# Best attenuated mask transmission for two-beam exposure latitude

A grating of equal lines and spaces with pitch $p$ is imaged by the zero order and one first order. The problems below find the mask transmission that gives the largest exposure latitude, then apply it to a KrF exposure.

**Conventions.** Lengths are measured on the wafer side, so the mask reduction is already divided out. The origin $x=0$ is the centre of a bright space, and the nominal edges of that space are at $x=\pm p/4$. The nominal line width is $w=p/2$. The clear mask area has amplitude $1$. The film on the lines has amplitude $-t$ with $0\le t<1$, which means a phase of $\pi$ and an intensity transmission $T=t^2$. The mask is thin: its amplitudes do not depend on the angle of incidence. The electric field is parallel to the lines, so the fields of the two orders add as scalars. The lens is free of aberrations and passes both orders with the same amplitude factor.

## Problem 1. Amplitudes of the two orders

Find the amplitudes $a_0$ and $a_1$ of the zero and first diffraction orders, and their ratio $r=|a_1/a_0|$.

**Solution.** The mask amplitude $m(x)$ is periodic, with Fourier coefficients

$$a_n=\frac1p\int_{-p/4}^{3p/4} m(x)\,e^{-2\pi i n x/p}\,dx .$$

For $n=0$ the integral is the mean amplitude. Half of the period has amplitude $1$ and half has $-t$:

$$a_0=\frac{1-t}{2}.$$

For $n=1$, write $m(x)=-t+(1+t)\,b(x)$, where $b$ is $1$ in the space and $0$ on the line. The constant $-t$ contributes nothing to this order, so

$$a_1=\frac{1+t}{p}\int_{-p/4}^{p/4}\cos\frac{2\pi x}{p}\,dx=\frac{1+t}{\pi}.$$

The mask is symmetric about $x=0$, hence $a_{-1}=a_1$. The ratio is

$$r=\frac{2}{\pi}\,\frac{1+t}{1-t}.$$

The film acts on the two orders in opposite directions: it weakens the zero order and strengthens the first order. An opaque film, $t=0$, gives $r=2/\pi$, so a binary mask has a zero order stronger than its first order.

## Problem 2. Illumination that selects two beams

Light of wavelength $\lambda$ comes from two mutually incoherent, equally bright poles. Their direction sines are $-s_0$ and $+s_0$, with $s_0=\lambda/(2p)$. For which numerical apertures NA does each pole form its image from exactly two orders of equal inclination?

**Solution.** The grating equation gives order $n$ the direction sine $s+n\lambda/p=s+2ns_0$, where $s$ is the sine of the illumination. For the pole at $s=-s_0$ the orders lie at

$$\ldots,\;-3s_0,\;-s_0,\;+s_0,\;+3s_0,\;\ldots$$

The inner two are the orders $0$ and $+1$. They pass, and all others are blocked, when

$$\frac{\lambda}{2p}\le \mathrm{NA}<\frac{3\lambda}{2p}.$$

The pole at $s=+s_0$ is the mirror image: it uses the orders $0$ and $-1$ under the same condition. In each case the two beams have opposite direction sines and therefore equal angles to the optical axis.

## Problem 3. Image and normalized image log-slope

Find the image in focus and its normalized image log-slope at the nominal edge,

$$\mathrm{NILS}=w\left|\frac{d\ln I}{dx}\right|_{x=p/4}.$$

**Solution.** The first pole gives

$$I(x)=\left|a_0+a_1e^{2\pi i x/p}\right|^2=a_0^2+a_1^2+2a_0a_1\cos\frac{2\pi x}{p}.$$

The second pole replaces $x$ by $-x$, which leaves this expression unchanged. The average over the poles is thus the same image. Factoring out the mean gives

$$I(x)=I_0\left(1+V\cos\frac{2\pi x}{p}\right),\qquad I_0=a_0^2+a_1^2,\qquad V=\frac{2r}{1+r^2}.$$

At $x=p/4$ the cosine is zero, so $I=I_0$. The slope there is $-2\pi V I_0/p$. Multiplication by $w=p/2$ and division by $I_0$ yield

$$\mathrm{NILS}=\pi V=\frac{2\pi r}{1+r^2}.$$

The pitch has dropped out. Within the two-beam condition, the NILS in focus depends on the mask through $r$ alone.

## Problem 4. From log-slope to exposure latitude

A resist edge forms where dose times intensity reaches a fixed threshold. The line width may deviate from $w$ by a fraction $\pm f$, with $0<f<1$. Find the exposure latitude EL, defined as the full permitted dose range divided by the dose $D_0$ that prints the nominal width. Show that a larger $V$ gives a larger latitude for every such $f$.

**Solution.** The nominal edge has intensity $I_0$, so the threshold equals $D_0I_0$. Let the edge move to $x=p/4+\delta$. The required dose $D$ then satisfies

$$\frac{D}{D_0}=\frac{I_0}{I(p/4+\delta)}=\frac{1}{1-V\sin(2\pi\delta/p)}.$$

Both edges of a line move, so its width changes by $-2\delta$. The limits $\pm fw=\pm fp/2$ correspond to $\delta=\mp fp/4$. With

$$S=\sin\frac{\pi f}{2},$$

the permitted doses run from $D_0/(1+VS)$ for the widest line to $D_0/(1-VS)$ for the narrowest. Their difference gives

$$\mathrm{EL}=\frac{1}{1-VS}-\frac{1}{1+VS}=\frac{2VS}{1-V^2S^2}.$$

For small $f$, $S\to\pi f/2$ and $\mathrm{EL}/f\to\pi V=\mathrm{NILS}$. This connects the log-slope to the dose range. For finite $f$,

$$\frac{\partial\,\mathrm{EL}}{\partial V}=\frac{2S\,(1+V^2S^2)}{(1-V^2S^2)^2}>0 .$$

The mask with the largest NILS therefore has the largest exposure latitude at any width tolerance in the stated range, and not merely in the limit of a small one.

The nominal dose itself depends on the mask. A fixed resist threshold makes $D_0$ proportional to $1/I_0=1/(a_0^2+a_1^2)$.

## Problem 5. The best transmission

Maximize the NILS over $t$. Then find the range of transmissions for which the NILS falls short of its maximum by at most a fraction $\eta$.

**Solution.** Subtract $V$ from $1$:

$$1-V=\frac{1+r^2-2r}{1+r^2}=\frac{(1-r)^2}{1+r^2}\ge 0 .$$

Equality requires $r=1$. The largest NILS is therefore $\pi$, reached when the two beams are equally strong. The intensity then falls to zero at the centre of the line.

As $t$ grows from $0$ towards $1$, the ratio $r$ grows steadily from $2/\pi$ without bound, so it passes $1$ once. Setting $r=1$ gives $2(1+t)=\pi(1-t)$, hence

$$t_{\rm opt}=\frac{\pi-2}{\pi+2},\qquad T_{\rm opt}=\left(\frac{\pi-2}{\pi+2}\right)^2 .$$

The numbers are an amplitude of 0.222 and an intensity transmission of 4.93 %.

For the permitted range, set $V=1-\eta$. The equation $Vr^2-2r+V=0$ has the roots

$$r_\pm=\frac{1\pm\sqrt{1-V^2}}{V},\qquad r_+r_-=1 .$$

Solving the ratio from Problem 1 for $t$ turns them into transmissions:

$$T_\pm=\left(\frac{\pi r_\pm-2}{\pi r_\pm+2}\right)^2 .$$

This pair bounds the range as long as $r_-\ge 2/\pi$, so that the lower root belongs to a nonnegative $t$. For $\eta=$ 1 % the range is 2.36 % to 8.32 %. The loss is quadratic in $1-r$, which is why a small loss of NILS permits a wide range of transmission.

The NILS in focus is plotted against the intensity transmission $T$ for a film with a phase of $\pi$ and equal lines and spaces. It rises from 2.85 for the binary mask to a flat maximum at $T_{\rm opt}$, then falls more slowly than it rose. The part of the curve above the horizontal line, drawn for $\eta=$ 1 %, is the permitted range from $T_-$ to $T_+$.

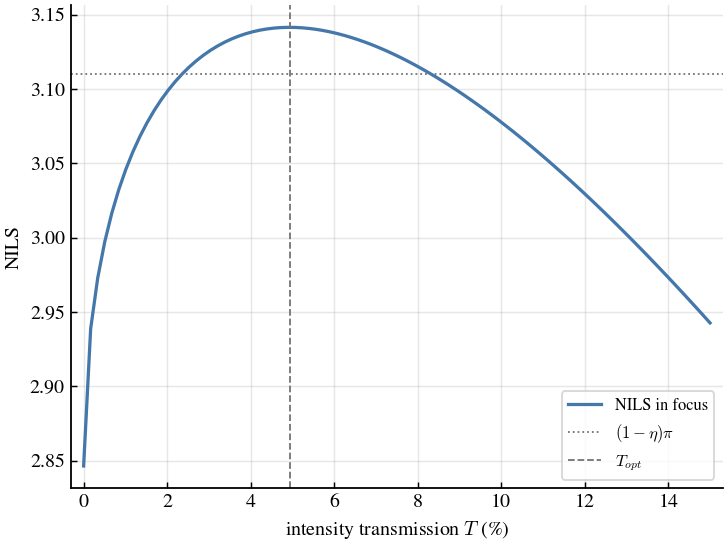

The optimum has a price in dose. At $t_{\rm opt}$ both amplitudes equal $2/(\pi+2)$, so $I_0=8/(\pi+2)^2$. The binary mask has $I_0=1/4+1/\pi^2$. The nominal dose rises by the factor

$$\frac{D_{0,\rm opt}}{D_{0,\rm bin}}=\frac{(\pi^2+4)(\pi+2)^2}{32\pi^2},$$

which is 1.161.

## Problem 6. Is a phase of $\pi$ the right choice?

Let the film have any complex amplitude $u$ in place of $-t$. Which $u$ gives the largest NILS at the nominal edge under the two-pole illumination?

**Solution.** The steps of Problem 1 now give complex orders:

$$b_0=\frac{1+u}{2},\qquad b_1=\frac{1-u}{\pi}.$$

The interference terms of the two poles are $2\,\mathrm{Re}(b_0^*b_1e^{2\pi ix/p})$ and $2\,\mathrm{Re}(b_0^*b_1e^{-2\pi ix/p})$. Their average is $2\,\mathrm{Re}(b_0^*b_1)\cos(2\pi x/p)$. The signed modulation is therefore

$$V=\frac{2\,\mathrm{Re}(b_0^*b_1)}{|b_0|^2+|b_1|^2}=1-\frac{|b_0-b_1|^2}{|b_0|^2+|b_1|^2}.$$

For an image with bright spaces, $V>0$, the maximum $V=1$ requires $b_0=b_1$. This is a linear equation with one solution:

$$\pi(1+u)=2(1-u)\quad\Rightarrow\quad u=-\frac{\pi-2}{\pi+2}.$$

The solution is real and negative. The phase of $\pi$ and the transmission $T_{\rm opt}$ thus follow together from one condition. Equal beam strengths alone are not sufficient when the film has another phase: the two poles then produce images shifted in opposite directions, and their sum loses modulation.

## Problem 7. Does the optimum move with focus?

Displace the poles to the sines $-s_0+\varepsilon$ and $s_0-\varepsilon$, with $0<\varepsilon<s_0$, and evaluate the image in air at a distance $z$ from focus. Find the modulation and the depth of focus for a required latitude $E$.

**Solution.** The zero and first orders of the first pole now have the sines $-s_0+\varepsilon$ and $s_0+\varepsilon$. A plane wave at angle $\theta$ gains the phase $2\pi z\cos\theta/\lambda$. The phase difference between the two orders has the magnitude

$$\psi=\frac{2\pi |z|}{\lambda}\,\Delta,\qquad \Delta=\sqrt{1-(s_0-\varepsilon)^2}-\sqrt{1-(s_0+\varepsilon)^2}.$$

This phase shifts the fringes of one pole to the left and those of the other to the right. Since

$$\tfrac12\left[\cos(q+\psi)+\cos(q-\psi)\right]=\cos\psi\,\cos q,\qquad q=\frac{2\pi x}{p},$$

the averaged image keeps its form, with $V$ replaced by $V\cos\psi$. The factor $\cos\psi$ contains no mask amplitude. While it is positive, the mask with the largest $V$ has the largest latitude at that focus as well. The best transmission is therefore the same at every such focus setting.

For poles centred at $\pm s_0$ with $\varepsilon=0$, $\Delta=0$ and the image does not change with focus. The displacement $\varepsilon$ is what creates a finite depth.

Let $U$ be the modulation that gives exactly the latitude $E$. Problem 4 yields $E(US)^2+2US-E=0$, whose positive root is

$$U=\frac{\sqrt{1+E^2}-1}{E\,S}.$$

The requirement $V\cos\psi\ge U$ holds in a continuous range around $z=0$ of total length

$$\mathrm{DOF}=\frac{\lambda}{\pi\Delta}\arccos\frac{U}{V},\qquad U\le V .$$

This length grows with $V$. The same transmission thus maximizes both dimensions of the process window: the latitude at a given focus and the focus range at a given latitude.

## Problem 8. A KrF exposure with a MoSi mask

A KrF laser with wavelength 248 nm exposes equal lines and spaces of 220 nm pitch. The MoSi film of the mask is specified with 6 % intensity transmission and a phase of $\pi$. Assume NA = 0.8 and a pole displacement $\varepsilon=$ 0.05. The width tolerance is ±10 %, and the depth of focus is to be stated for a required latitude of 15 %.

1. Do two beams form the image?
2. What are the NILS, latitude, relative dose and depth of focus?
3. What would a film with the best transmission gain?

**Solution, part 1.** The balanced pole sine is $s_0=\lambda/(2p)=$ 0.564, which is the fraction 0.705 of the assumed NA. With the displacement, the steepest order to be passed has the sine $s_0+\varepsilon=$ 0.614, which is below NA. The nearest unwanted order has $3s_0-\varepsilon=$ 1.64, which is above NA. Each pole therefore uses two orders.

Illumination along the axis would put the first orders at $\lambda/p=$ 1.13. They would miss the lens, and the zero order alone would give a uniform intensity.

**Solution, part 2.** The film amplitude is $t=\sqrt T=$ 0.245. From Problem 1,

$$a_0=\frac{1-t}{2},\qquad a_1=\frac{1+t}{\pi},$$

with the values 0.3775 and 0.3963. Their ratio is $r=$ 1.050, so the first order is slightly the stronger one. The modulation is $V=$ 0.9988.

The table compares this mask with a binary mask and with the best film. NILS and latitude are for best focus. The dose is the nominal dose relative to the binary mask.

| Mask | $T$ (%) | $r$ | NILS | EL (%) | Relative dose | DOF (nm) |
|---|---|---|---|---|---|---|
| Binary | 0 | 0.6366 | 2.846 | 28.93 | 1 | 1173 |
| Specified MoSi film | 6 | 1.050 | 3.138 | 32.03 | 1.173 | 1238 |
| Best film | 4.93 | 1 | 3.142 | 32.07 | 1.161 | 1239 |

The depths rest on the assumed pole displacement and belong to this model source. The NILS and latitude at best focus do not depend on the assumed NA or displacement, provided that the two-beam condition holds.

**Solution, part 3.** The specified film falls short of the maximum NILS by

$$1-V=\frac{(1-r)^2}{1+r^2},$$

which is 0.12 %. Its transmission lies inside the range found in Problem 5 for a loss of at most 1 %. By comparison, the binary mask loses 9.40 %.

Reducing the transmission from 6 % to 4.93 % would recover the small remaining loss and also lower the nominal dose slightly. Against a permitted NILS loss of 1 %, this pattern gives no reason to replace the specified film.